FIN OF A STEEL EQUIPMENT CASE: SOLUTION KEY

QUESTION (20 marks)

A straight rectangular fin stands on the wall of a steel equipment case. It has length L from wall to tip and uniform thickness t. Its width along the wall is fixed, so the amount of metal is set by the profile area A = L t. The designer may choose L, and t then follows from A.

Data:
  heat transfer coefficient on both faces: h = 25 W/(m² K)
  profile area: A = 60 mm²
  wall temperature minus air temperature: θ_b = 40 K
  permitted fin lengths: from 15 mm to 90 mm
  thermal conductivity of the model steel: k = 50 W/(m K), an assumed value

Premises: The state is steady. The temperature is uniform across the thickness and along the width. The tip and the side edges are insulated. The coefficient h covers the whole heat exchange between the faces and the air, and neither h nor k depends on L, t or temperature. The fin root is at the wall temperature. All heat flows are stated per metre of fin width, and "heat flow of the fin" means the heat that enters through its root.

(a) Derive the heat flow q and the fin efficiency η. [5]
(b) Find the condition for the greatest q at fixed A, and show that it marks a maximum. [7]
(c) Give the length, thickness and heat flow of the best fin. [4]
(d) Find the heat flow lost if the shortest permitted fin is built instead. [4]

PART (a): HEAT FLOW AND EFFICIENCY

Let x run from the wall, x = 0, to the tip, x = L, and let θ(x) be the fin temperature minus the air temperature. Per metre of width, the heat conducted towards the tip is −k t dθ/dx. A slice of length dx gives 2hθ dx to the air through its two faces. The balance of the slice is therefore

  k t d²θ/dx² = 2hθ.   (1)

Put m = √[2h/(k t)]. The conditions are θ = θ_b at the wall and dθ/dx = 0 at the insulated tip. The solution that meets both is

  θ(x) = θ_b cosh[m(L − x)] / cosh(mL).   (2)

The heat that enters at the root is −k t dθ/dx taken at x = 0. This equals k t m θ_b tanh(mL). With k t m = √(2hkt) and the dimensionless length b = mL,

  q = θ_b √(2hkt) tanh b.   (3)

The efficiency η compares q with the heat 2hLθ_b that the faces would give off if the whole fin were at the wall temperature:

  η = q/(2hLθ_b) = (tanh b)/b.   (4)

Equation (4) can also be read as a product:

  q = 2hLθ_b × η.   (5)

The fixed amount of metal enters through t = A/L, which turns b = L√[2h/(k t)] into

  b² = 2hL³/(kA).   (6)

At fixed A, a longer fin thus has a larger b, with b proportional to L^(3/2).

WRONG ATTEMPT AT PARTS (b) AND (c)
This attempt is wrong, and its final answer must not be used.

W1. The best use of a given amount of metal is the fin with the greatest efficiency. So η has to be maximised.

W2. From (4), the derivative of the efficiency is

  dη/db = [2b − sinh(2b)] / (2b² cosh² b).

W3. Since sinh(2b) > 2b for every b > 0, the derivative is negative. The efficiency rises steadily as b is reduced, and it tends to 1 as b → 0.

W4. By (6), b → 0 at fixed A means L → 0. The fin should be as short as the limits permit, so L = 15 mm.

W5. The thickness is t = A/L = 4 mm. Then b = 0.237 and η = 0.982.

Wrong answer: a fin 15 mm long and 4 mm thick.

THE SYMPTOM

The limit in W4 gives the error away. Because η < 1 for b > 0, equation (5) yields

  q < 2hLθ_b.

The right-hand side goes to zero with L. If the lower limit on the length were removed, the rule of the wrong attempt would lead to a fin that carries no heat, although it contains the full amount of metal. A criterion for the best heat-carrying fin cannot have this as its goal.

The same symptom shows at finite length. Take a second fin with the same A and a length of 30 mm, which makes it 2 mm thick. Equations (3) and (4) give:

  Fin of the wrong answer: η = 0.982, q = 29.4 W/m
  Second fin: η = 0.873, q = 52.4 W/m

The second fin has the lower efficiency and the higher heat flow, from the same metal. The wrong answer is therefore not the best fin.

THE FAULTY LINE

The faulty line is W1. Steps W2 to W4 correctly find the fin of greatest efficiency, and W5 correctly computes its data, but the question asks for the greatest heat flow.

Equation (5) shows where the two aims part. The heat flow is the efficiency multiplied by 2hLθ_b, and this second factor contains the length that is being varied. A maximum of η would be a maximum of q if L were held fixed. Here L is the free variable, so a gain in η has to be weighed against the loss of surface.

The weighing can be done with relative changes. From (4),

  d ln η/d ln b = 2b/sinh(2b) − 1,

and from (6), d ln b/d ln L = 3/2 at fixed A. Equation (5) then gives

  d ln q/d ln L = 1 + (3/2)[2b/sinh(2b) − 1]
         = 3b/sinh(2b) − 1/2.   (7)

The leading 1 in the first line is the growth of the surface. W1 drops this term and keeps the bracket, which is negative for every b > 0. For the fin of the wrong answer, the complete expression (7) has the value +0.945. A small relative increase of its length thus raises its heat flow by 0.945 times that relative increase.

PART (b): MENDED DERIVATION

Replacement for W1: at fixed A, h, k and θ_b, the heat flow q has to be maximised.

Step 1. Express the length through b. From (6),

  L = [b² kA/(2h)]^(1/3).   (8)

Step 2. Insert (8) and η = (tanh b)/b into (5):

  q = 2hθ_b [b² kA/(2h)]^(1/3) (tanh b)/b.

The powers of b combine to b^(2/3 − 1) = b^(−1/3). The remaining factors combine as 2h [kA/(2h)]^(1/3) = (4h²kA)^(1/3). Hence

  q = θ_b (4h²kA)^(1/3) × b^(−1/3) tanh b.   (9)

All quantities in front of the multiplication sign are fixed. The choice of shape enters through b^(−1/3) tanh b alone.

Step 3. Differentiate the logarithm of (9). The derivative of ln tanh b is 1/(sinh b cosh b) = 2/sinh(2b), so

  d ln q/d ln b = 2b/sinh(2b) − 1/3.   (10)

Step 4. Set (10) to zero:

  sinh(2b) = 6b, with b > 0.   (11)

The value b = 0 also satisfies sinh(2b) = 6b, but it is excluded: there (10) tends to 2/3, not to zero, and q vanishes.

Equation (7) leads to the same condition, since 3b/sinh(2b) = 1/2 is again sinh(2b) = 6b. The two forms agree because (7) is 3/2 times (10).

Step 5. Show that (11) has one positive root and that it is the maximum. The series

  sinh(2b)/(2b) = 1 + (2b)²/3! + (2b)⁴/5! + …

has positive terms, and each term after the first grows with b. The ratio 2b/sinh(2b) therefore falls steadily, from 1 at b → 0 towards 0 at b → ∞, and passes the value 1/3 once. By (10), q rises with b before that point and falls after it. The root is the maximum over all b > 0.

Step 6. Solve (11). The difference sinh(2b) − 6b is negative at b = 1 and positive at b = 2, so the root lies between them. Numerical solution gives

  b* = 1.419.

The efficiency of the best fin is

  η* = (tanh b*)/b* = 0.627.

Step 7. Find the tip temperature. Condition (11) can be written as sinh b* cosh b* = 3b*. Division by b* cosh² b* gives

  η* = 3/cosh² b*.

By (2), the ratio of tip to root temperature difference is 1/cosh b*, so

  θ(L)/θ_b = √(η*/3) = 0.457.

The values of b*, η* and this ratio contain neither h, k, A nor θ_b. Under the stated premises they hold for every choice of these data.

PART (c): THE BEST FIN FOR THE GIVEN DATA

Equation (8) with b = b* gives the length, and t = A/L gives the thickness:

  L* = [b*² kA/(2h)]^(1/3) = 49.4 mm
  t* = A/L* = 1.21 mm

The length lies inside the permitted range, so the limits do not alter the optimum. Equation (3) gives the heat flow:

  q* = θ_b √(2hkt*) tanh b* = 62.0 W/m

At the tip, the fin is 18.3 K above the air temperature.

A comparison at the other end of the range confirms that the optimum is not simply the longest fin. At L = 90 mm the thickness is 0.667 mm and the heat flow is 51.5 W/m, which is below q*. The lengthening has then gone too far: the thinner section restricts conduction by more than the added surface gains.

L runs through the permitted range in the plot, which shows η and q/q* at fixed A = 60 mm², h = 25 W/(m² K), k = 50 W/(m K) and θ_b = 40 K. The efficiency falls all the way, while the heat flow climbs steeply from the shortest fin, peaks at L* and then declines more gently.

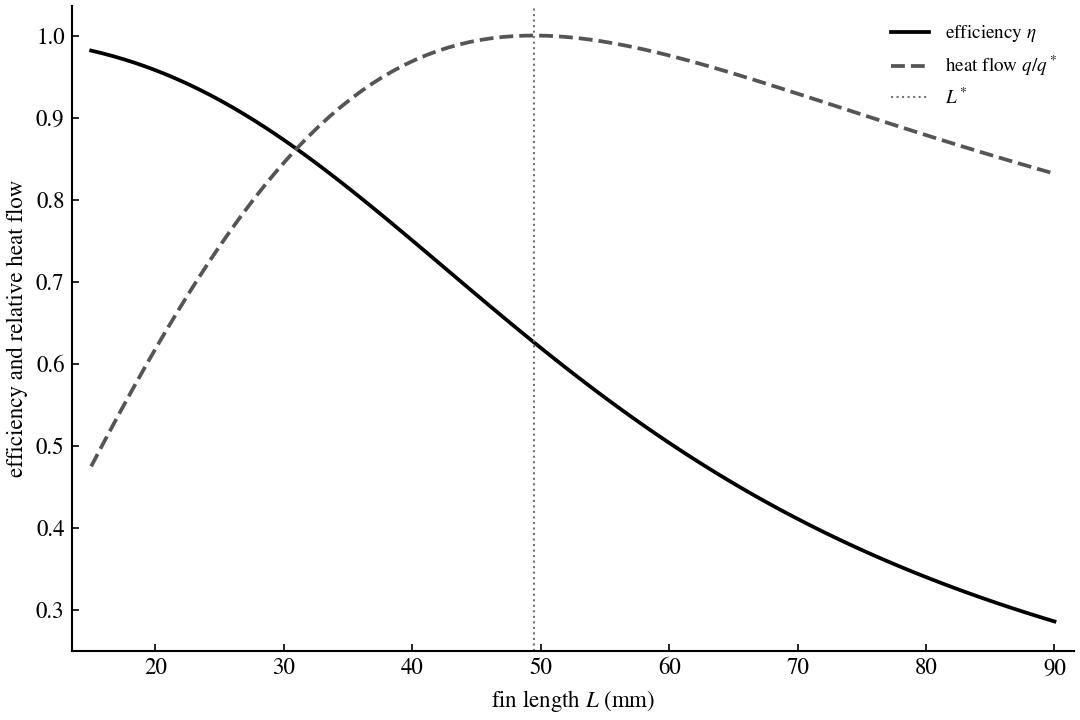

These dimensions and heat flows belong to the model steel with the assumed conductivity. By (8), the best length varies as k^(1/3), and by (9) the greatest heat flow does too.

PART (d): SIZE OF THE ERROR

The two designs contain the same amount of metal.

  Wrong fin:
    length 15 mm, thickness 4 mm
    efficiency 0.982
    heat flow 29.4 W/m

  Best fin:
    length 49.4 mm, thickness 1.21 mm
    efficiency 0.627
    heat flow 62.0 W/m

The heat flow lost through the slip is

  q* − q = 32.5 W/m,

which is 52.5 percent of what the best fin carries. The wrong fin delivers less than half of the attainable heat flow.

Equation (5) splits this error into its two causes. Relative to the best fin, the wrong one has

  efficiency multiplied by 1.57,
  surface multiplied by 0.303,
  heat flow multiplied by the product, 0.475.

The gain in efficiency is real, but the loss of surface outweighs it.

The error can also be stated as wasted metal. At fixed b*, equation (9) makes the greatest heat flow proportional to A^(1/3). The metal needed by a fin of best shape therefore grows as the cube of its heat flow. To carry no more than the wrong fin does, a fin of best shape needs the profile area

  A′ = A (q/q*)³ = 6.44 mm².

By (8), its length scales as A^(1/3), which gives 23.5 mm, again inside the permitted range. Its thickness is 0.274 mm. The wrong fin uses 9.32 times as much metal for the same heat flow.

FINAL ANSWER

For fixed profile area, fixed h and an insulated tip, the heat flow is greatest when sinh(2b) = 6b, where b = L√[2h/(k t)]. The positive root is b* = 1.419, and the efficiency there is 0.627. For the model steel fin this means L* = 49.4 mm, t* = 1.21 mm and q* = 62.0 W/m. Maximising the efficiency instead leads to the shortest permitted fin and forfeits 52.5 percent of this heat flow.